Follow the electron density of a model vibrating bond. At each time step, one self-consistency cycle improves a guess extrapolated from earlier densities, but leaves a fraction $\gamma = 0.3$ of the guess's error. The computed density $D$ therefore misses the converged one, $D^*$. Both are scaled so that $D^*$ equals the bond displacement $x$, and $A$ is the vibration's amplitude. A positive error $D-D^*$ adds a force towards larger $x$, in proportion to its size. Trace the salmon and green loops in panel (c) from full stretch, along the arrows.

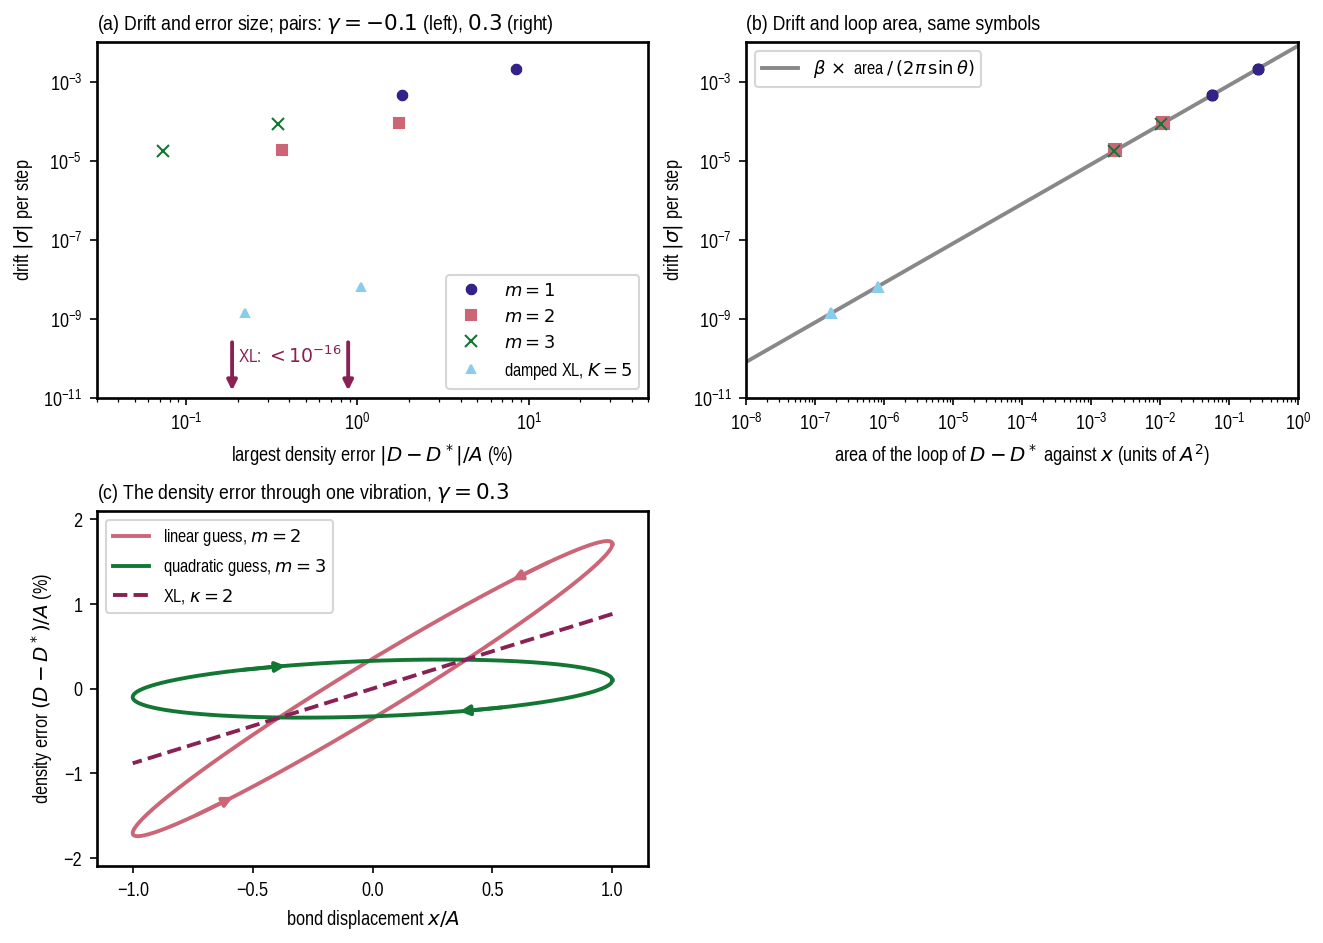

**What do the two extrapolated guesses do to the bond's vibrational energy over many vibrations?**

A. Both drain it, the linear guess about five times faster.  
B. The linear guess drains it; the quadratic guess feeds it at nearly the same rate.  
C. The linear guess feeds it; the quadratic guess drains it at nearly the same rate.  
D. Neither changes it, because each error averages to zero over a vibration.

**Answer: B.** As the bond shortens through $x=0$, the salmon error is positive: the extra force opposes the motion. On the way back both the error and the velocity have changed sign, so it opposes the motion again. On the green loop, the extra force points along the motion at both passages. The work per vibration is proportional to the enclosed area, and for ellipses of equal width that follows from their vertical opening at $x=0$. Compare the two there.

**Why the others fail**

- **A** ranks the loops by their largest error. Most of the salmon loop's height comes from its tilt, an error in step with $x$. That part acts like a changed spring stiffness and does no net work. It also misses the opposite arrows.
- **C** has the areas right but the direction of the work reversed.
- **D** averages the force, whereas work also depends on the direction of motion. The dashed line, from a time-reversible guess (XL), shows what zero net work requires: the same error at each $x$, out and back.